# An ion in a spherical cavity: response predicted from the line image

## The model and the question

A point ion of charge $q$ lies at a distance $r_s<a$ from the centre of a sphere of radius $a$. The relative permittivity is $\varepsilon_i$ inside the sphere and $\varepsilon_o$ outside. Both media are linear, isotropic, local and free of mobile charge, the boundary is sharp and rigid, the fields are static, and the potential vanishes at infinity. These premises set the range of validity of what follows. We use SI units and the abbreviations

$$\varepsilon=\frac{\varepsilon_o}{\varepsilon_i},\qquad g=\frac{1-\varepsilon}{1+\varepsilon},\qquad s=\frac{\varepsilon}{1+\varepsilon},\qquad u=\frac{r_s}{a}.$$

The polarised boundary adds a reaction potential $\phi_R$ to the Coulomb potential that the ion would have in an unbounded medium of permittivity $\varepsilon_i$. Because $\phi_R$ is proportional to $q$, the reversible work of charging the ion differs from that in the unbounded medium by $W=\tfrac12 q\,\phi_R(\mathbf r_s)$. This reaction energy contains no work of forming the cavity. The radial force $F=-dW/dr_s$ is counted positive outward.

The reference state is an ion with $q=e$ in an empty cavity ($\varepsilon_i=1$) in water, modelled as a continuum with an assumed $\varepsilon_o$ = 80. The assumed radius is $a$ = 1 nm, and the ion sits at $r_s$ = 0.5 nm. All numerical results belong to this model and its variants.

**Question.** In which direction, and by how much, does $W$ change when

1. the ion moves toward the wall,
2. the cavity grows,
3. the outer permittivity is lowered,
4. the cavity is filled with a dielectric,
5. the images that represent $\phi_R$ are reduced to a few point charges?

## From the Kirkwood series to the line image

Let $\theta$ be the angle between the field point $\mathbf r$ and the ion, seen from the centre. For $r>r_s$ the Coulomb term expands in Legendre polynomials as $1/|\mathbf r-\mathbf r_s|=\sum_n r_s^n r^{-n-1}P_n(\cos\theta)$. The reaction potential inside and the total potential outside obey Laplace's equation, so we write

$$\phi_R=\frac{q}{4\pi\varepsilon_0\varepsilon_i}\sum_{n=0}^\infty c_n\frac{r_s^nr^n}{a^{2n+1}}P_n(\cos\theta),\qquad \phi_{\rm out}=\frac{q}{4\pi\varepsilon_0\varepsilon_i}\sum_{n=0}^\infty b_n\frac{r_s^n}{r^{n+1}}P_n(\cos\theta).\tag{1}$$

Continuity of the potential at $r=a$ gives $1+c_n=b_n$. Continuity of the normal displacement gives $nc_n-(n+1)=-\varepsilon(n+1)b_n$. Eliminating $b_n$ yields the coefficients of the Kirkwood series,

$$c_n=\frac{(n+1)(1-\varepsilon)}{n+(n+1)\varepsilon}=g+\frac{g(1-s)}{n+s}.\tag{2}$$

A charge $Q$ on the ray from the centre through the ion, at distance $x>a$ in a uniform medium $\varepsilon_i$, produces inside the sphere the potential $(Q/4\pi\varepsilon_0\varepsilon_i)\sum_n r^nx^{-n-1}P_n(\cos\theta)$. For $r_s>0$ the constant part $g$ of (2) is therefore the potential of the Kelvin image, a charge $q_K=gqa/r_s$ at $r_K=a^2/r_s$. The identity

$$\int_{r_K}^\infty\left(\frac{x}{r_K}\right)^{-s}\frac{dx}{x^{n+1}}=\frac{1}{(n+s)\,r_K^{\,n}}$$

turns the second part into the potential of a line charge. Since $r\le a<r_K$, the series is dominated by a geometric one, and sum and integral may be interchanged. With $\hat{\mathbf z}$ the unit vector along the ray, the result is the Neumann–Lindell image representation

$$\phi_R=\frac{1}{4\pi\varepsilon_0\varepsilon_i}\left[\frac{q_K}{|\mathbf r-r_K\hat{\mathbf z}|}+\int_{r_K}^\infty\frac{\lambda(x)\,dx}{|\mathbf r-x\hat{\mathbf z}|}\right],\qquad \lambda(x)=\frac{gq(1-s)}{a}\left(\frac{x}{r_K}\right)^{-s}.\tag{3}$$

Because $0<s<1$, the integral converges and both images have the sign of $gq$.

## Energy, force and three rules

Put $t=r_K/x$ and define an average over the line,

$$\langle f\rangle=s\int_0^1t^{s-1}f(t)\,dt,\qquad \langle t^n\rangle=\frac{s}{n+s}.$$

Evaluating (3) at the ion, with $r_s/r_K=u^2$ and $g/\varepsilon_i=s(1/\varepsilon_o-1/\varepsilon_i)$, gives

$$W=W_B\left[\frac{s}{1-u^2}+(1-s)\left\langle\frac{1}{1-u^2t}\right\rangle\right],\qquad W_B=E_0\left(\frac1{\varepsilon_o}-\frac1{\varepsilon_i}\right),\qquad E_0=\frac{q^2}{8\pi\varepsilon_0a}.\tag{4}$$

The first term in the bracket comes from the Kelvin image and the second from the line. The bracket tends to 1 as $u\to0$, so $W_B$ is the Born energy of the centred ion. With $p(t)=(1-u^2)/(1-u^2t)$, the energy and the force obtained by differentiating it are

$$W=\frac{W_B\,\kappa}{1-u^2},\qquad F=-\frac{2uW_B\,\eta}{a(1-u^2)^2},\tag{5}$$

where $\kappa=s+(1-s)\langle p\rangle$ and $\eta=s+(1-s)\langle tp^2\rangle$. Three rules follow without evaluating these averages.

**Rule 1 (sign).** Both $\kappa$ and $\eta$ are positive. Hence $W$ has the sign of $\varepsilon_i-\varepsilon_o$, and for $u>0$ the force has the opposite sign. Both are proportional to $q^2$, so the sign of the ion's charge does not enter.

**Rule 2 (position).** For $0<t<1$, $p$ lies between $1-u^2$ and 1 and falls as $u$ grows. Hence $\kappa$ and $\eta$ fall as $u$ grows, and

$$s<1-(1-s)u^2\le\kappa\le1,\qquad s\le\eta\le\frac{2s}{1+s}.\tag{6}$$

The ratio of the line energy to the Kelvin energy, $(\kappa-s)/s$, then lies between $(1-u^2)/\varepsilon$ and $1/\varepsilon$.

**Rule 3 (permittivity ratio).** The coefficient of $u^{2n}$ in the bracket of (4) is $s(n+1)/(n+s)$. Its derivative with respect to $s$ is $n(n+1)/(n+s)^2\ge0$. At fixed $u>0$, therefore, $\kappa$ and $\eta$ grow with $s$, and so with $\varepsilon$.

Each prediction below uses these rules. Each calculation evaluates the averages by numerical quadrature in the form $\langle f\rangle=\int_0^1f(v^{1/s})\,dv$. For the reference state $g$ = −0.9753, $s$ = 0.9877 and $W_B$ = −0.711 eV, and (5) gives $W$ = −0.946 eV and $F$ = 1.25 eV/nm. The line energy is 1.08 % of the Kelvin energy. Primes mark a changed state.

## Change 1: the ion moves toward the wall

Move the ion to $r_s'$ = 0.8 nm.

**Prediction.** The images are opposite in sign to the ion and attract it, and the Kelvin image approaches the wall as the ion does. By Rule 1 the force is outward along the whole path, so $W$ becomes more negative. The Kelvin term alone would multiply $W$ by $R=(1-u^2)/(1-u'^2)$. The full ratio is $R\kappa'/\kappa$, and by Rule 2 the factor $\kappa'/\kappa$ lies between $1-(1-s)u'^2$ and 1. Thus $W'/W$ should lie between 2.067 and 2.083.

The force contains the square of $1/(1-u^2)$, and its ratio is $(u'/u)R^2\eta'/\eta$. By Rule 2 the factor $\eta'/\eta$ lies between $(1+s)/2$ and 1, which places $F'/F$ between 6.902 and 6.944.

**Calculation.** Equation (5) gives $W'$ = −1.96 eV and $F'$ = 8.69 eV/nm. The ratios are $W'/W$ = 2.076 and $F'/F$ = 6.930, both inside their intervals. Since the force points outward at every $u>0$, the centre of the empty cavity is an unstable equilibrium.

## Change 2: the cavity grows

Increase the radius to an assumed $a'$ = 2 nm. The change is defined once we say what stays fixed: the fractional position $u$, the distance $r_s$ from the centre, or the gap $d=a-r_s$ to the wall.

**Prediction.** Since $W_B\propto1/a$, equation (5) gives

$$\frac{W'}{W}=R\,\frac{\kappa'}{\kappa},\qquad R=\frac{a(1-u^2)}{a'(1-u'^2)}.$$

By (6), $\kappa'/\kappa$ lies between $s$ and $1/s$. In all three cases $R/s<1$, so the ion loses stabilisation. At fixed $u$ the factor $\kappa$ does not change, and the ratio is $a/a'$. At fixed $r_s$ the ion becomes more nearly centred, so the loss is greater, and the ratio exceeds $R$ because $\kappa$ rises. At fixed gap $u$ grows, so the loss is smallest, and the ratio falls below $R$.

**Calculation.** Equation (4) gives the following values.

| Held fixed | $u'$ | Estimate $R$ | Calculated $W'/W$ | $W'$ (eV) |
|---|---|---|---|---|
| $u$ | 0.500 | 0.5000 | 0.5000 | −0.473 |
| $r_s$ | 0.250 | 0.4000 | 0.4005 | −0.379 |
| $d$ | 0.750 | 0.8571 | 0.8548 | −0.809 |

At fixed gap the energy survives even as $a\to\infty$. There $1-u^2=d(2a-d)/a^2$. The average in (4) equals $\sum_n su^{2n}/(n+s)$ and is at most $1-\ln(1-u^2)$. It grows no faster than $\ln a$ while $W_B$ falls as $1/a$, so the line energy vanishes. The Kelvin term tends to the image energy of a charge at a plane boundary,

$$W_\infty=\frac{gq^2}{16\pi\varepsilon_0\varepsilon_i d}.$$

For the reference gap this is −0.702 eV, or 74.2 % of the reference energy.

## Change 3: the outer permittivity is lowered

Return to the reference geometry. Lower $\varepsilon_o$ first to an assumed 40, a less polar solvent, and then to an assumed 4, which turns the cavity into a void in a model gate oxide.

**Prediction.** Both $|W_B|$ and, by Rule 3, $\kappa$ decrease, so $W$ rises toward zero. For the size of the effect use $y=1/\varepsilon=(1-s)/s$ and write (4) as

$$W=\frac{E_0\,g}{\varepsilon_i}\left[\frac1{1-u^2}+y\left\langle\frac1{1-u^2t}\right\rangle\right].$$

To first order in $y$ we have $g=-1+2y$, and the average may be taken at $s=1$, where it is $-\ln(1-u^2)/u^2$. The linear estimate of $\Delta W=W'-W$ is then

$$\Delta W_{\rm lin}=E_0\,S\left(\frac1{\varepsilon_o'}-\frac1{\varepsilon_o}\right),\qquad S=\frac{2}{1-u^2}+\frac{\ln(1-u^2)}{u^2}.\tag{7}$$

The first term of $S$ is the weakening of the Kelvin image. The second is negative: the line grows and restores part of the attraction. At the reference position $S$ = 1.52, against $S\to1$ for a centred ion.

The series bounds this estimate. From (1), $W=(E_0/\varepsilon_i)\sum_nc_nu^{2n}$, and from (2),

$$\frac{dc_n}{dy}=\frac{(2n+1)(n+1)}{(n+1+ny)^2}.$$

The ratio of this slope to its value at $y=0$ lies between $1/(1+y)^2=s^2$ and 1. Summing over $n$ and integrating over the change, along which $s\ge s'$, gives $s'^2\Delta W_{\rm lin}\le\Delta W\le\Delta W_{\rm lin}$.

**Calculation.** Equation (5) puts both shifts inside their intervals.

| $\varepsilon_o'$ | Predicted $\Delta W$ (meV) | Calculated $\Delta W$ (meV) | Stabilisation lost (%) |
|---|---|---|---|
| 40 | 13.0 to 13.6 | 13.5 | 1.43 |
| 4 | 166 to 259 | 248 | 26.2 |

The response follows the change in $1/\varepsilon_o$, and halving the permittivity of the model water removes 1.43 % of the stabilisation. In the oxide void $W$ = −0.698 eV, and the line energy has risen to 21.2 % of the Kelvin energy.

## Change 4: the cavity is filled

**Prediction in water.** Raise $\varepsilon_i$ from 1 to an assumed 2 in the reference state. The Born energy is multiplied by 0.4937. The ratio $\varepsilon$ falls, so $\kappa$ falls by Rule 3, and (6) keeps $\kappa'/\kappa$ above $1-(1-s')u^2$. Thus $W'/W$ should lie between 0.4907 and 0.4937.

**Calculation in water.** Equation (5) gives $W'$ = −0.466 eV, a ratio of 0.4928. Doubling $\varepsilon_i$ produces the same $\varepsilon$, and hence the same images, as halving $\varepsilon_o$. It nevertheless removes about half of the stabilisation, because the images in (3) act through a medium of permittivity $\varepsilon_i$.

**Prediction in the oxide.** Now fill the oxide void with a model semiconductor of assumed $\varepsilon_i$ = 12, so that the ion represents an ionised donor in an embedded nanocrystal. Then $\varepsilon<1$, with $g$ = 0.500 and $s$ = 0.250. The images take the sign of the ion, $W$ becomes positive, and the force points to the centre. With $W_B$ = 120 meV, the bounds (6) place $W$ between 130 and 160 meV, and $|F|$ between 0.0533 and 0.0853 eV/nm. By Rule 2 the line now dominates, with 2.25 to 3 times the Kelvin energy.

**Calculation in the oxide.** Equation (5) gives $W$ = 135 meV and $F$ = −0.0781 eV/nm. The line carries 2.38 times the Kelvin energy.

The reaction energy $W$ from (5) is plotted against $r_s$ at $a$ = 1 nm for the empty and the filled cavity ($\varepsilon_i$ = 2) in water ($\varepsilon_o$ = 80), and for the void and the nanocrystal ($\varepsilon_i$ = 12) in the oxide ($\varepsilon_o$ = 4). It falls toward the wall in the three states with $\varepsilon_i<\varepsilon_o$ and rises in the nanocrystal, where the centre is a stable equilibrium. The Kelvin term, drawn separately for the two oxide states, supplies most of the energy in the void but only the smaller part in the nanocrystal.

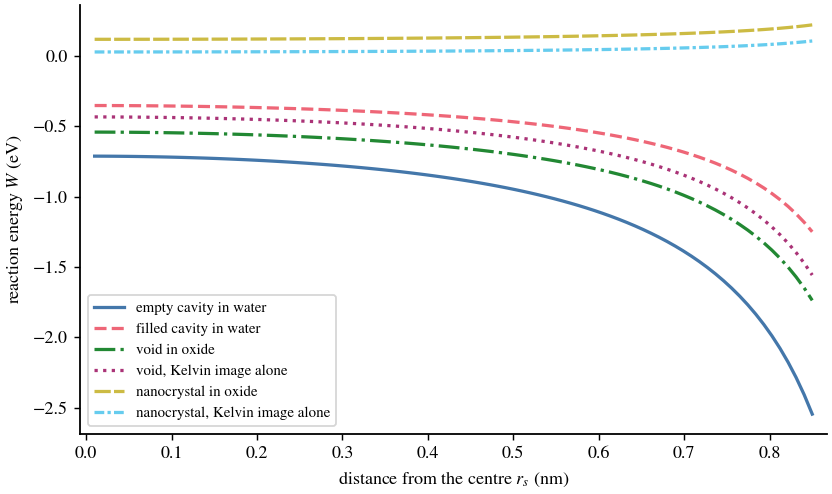

**A further increase of $\varepsilon_i$.** The restoring force vanishes at $\varepsilon_i=\varepsilon_o$, where $W_B=0$. It also vanishes as $\varepsilon_i\to\infty$, where $W_B\to E_0/\varepsilon_o$ stays finite while $s\to0$ and, by (6), $\eta\to0$. Its magnitude must therefore pass through a maximum. Near the centre $\eta\to2s/(1+s)$, and (5) becomes $F=-kr_s$ with

$$k=\frac{4E_0}{a^2}\,\frac{\varepsilon_i-\varepsilon_o}{\varepsilon_i(\varepsilon_i+2\varepsilon_o)}.\tag{8}$$

Setting $dk/d\varepsilon_i=0$ gives $\varepsilon_i^2-2\varepsilon_i\varepsilon_o-2\varepsilon_o^2=0$, so the stiffness is greatest at $\varepsilon_i=(1+\sqrt3)\,\varepsilon_o$, which is 10.9 in the model oxide. Raising $\varepsilon_i$ from 12 to an assumed 50 increases the energy of the centred ion from 120 to 166 meV, yet lowers $k$ from 0.0960 to 0.0457 eV/nm².

## Change 5: the line is replaced by point images

With $x=r_K/t$, the line integral in (3) equals $(gq/\varepsilon a)\langle x/|\mathbf r-x\hat{\mathbf z}|\rangle$. The $M$-point Gauss–Jacobi rule for the weight $st^{s-1}$ replaces $\langle f\rangle$ by $\sum_mw_mf(t_m)$, with positive weights that sum to 1. Its nodes are the zeros of the monic polynomial $\pi_M(t)$ of degree $M$ that is orthogonal under this weight to all lower degrees. Each node becomes a point image,

$$q_m=\frac{q_K\,w_m}{\varepsilon\,t_m}\quad\text{at}\quad x_m=\frac{r_K}{t_m}.\tag{9}$$

The rule reproduces the moments $\langle t^n\rangle$ for $n\le2M-1$, so these images and the Kelvin image reproduce $c_0,\dots,c_{2M-1}$. For $M=1$ the node is $t_1=s/(1+s)$ with $w_1=1$. For $M=2$ the conditions $\langle\pi_2\rangle=\langle t\pi_2\rangle=0$ give

$$t_\pm=\frac{s+1\pm\sqrt{2(s+1)/(s+2)}}{s+3},\qquad w_+=\frac{t_1-t_-}{t_+-t_-},\qquad w_-=1-w_+.$$

In the reference state the Kelvin image is −1.95 $e$ at 2 nm, and the one-point rule replaces the line by −0.0491 $e$ at 4.03 nm.

**Prediction.** For a function with $2M$ continuous derivatives, the Gauss remainder theorem states that the average exceeds the sum by $f^{(2M)}(\xi)\langle\pi_M^2\rangle/(2M)!$ for some $\xi$ between 0 and 1. Every derivative of $f=1/(1-u^2t)$ is positive there. The energy $W^{(M)}$ of the point images is therefore too small in magnitude, and the deficit $\Delta_M=|W|-|W^{(M)}|$ is positive for either sign of $W$.

For $M=1$ we have $f''(\xi)/2=u^4/(1-u^2\xi)^3$ and $\langle\pi_1^2\rangle=\langle t^2\rangle-\langle t\rangle^2=s/[(1+s)^2(2+s)]$. Inserting these in (4) gives

$$B\le\Delta_1\le\frac{B}{(1-u^2)^3},\qquad B=|W_B|\,\frac{s(1-s)\,u^4}{(1+s)^2(2+s)}.\tag{10}$$

For the displaced ion of Change 1 and for the nanocrystal of Change 4, the lower bound exceeds the upper bound of the reference state. Both changes must therefore increase the deficit.

**Calculation.** The table lists the deficits in meV, with $\Delta_0$ denoting that of the Kelvin image alone.

| State | $\Delta_0$ | Predicted $\Delta_1$ | $\Delta_1$ | $\Delta_2$ |
|---|---|---|---|---|
| Reference | 10.1 | 0.046 to 0.11 | 0.069 | 3.8 × 10⁻⁴ |
| Ion near the wall | 14.0 | 0.30 to 6.4 | 1.1 | 0.075 |
| Nanocrystal in oxide | 95.3 | 0.40 to 0.95 | 0.52 | 0.0027 |

Every deficit is positive, and each $\Delta_1$ obeys (10). The Kelvin image alone misses 1.07 % of the energy in the reference state and 70.4 % in the nanocrystal. With the two further point images of the $M=2$ rule, the largest relative error in $W$ among the three states is 3.8 × 10⁻⁵.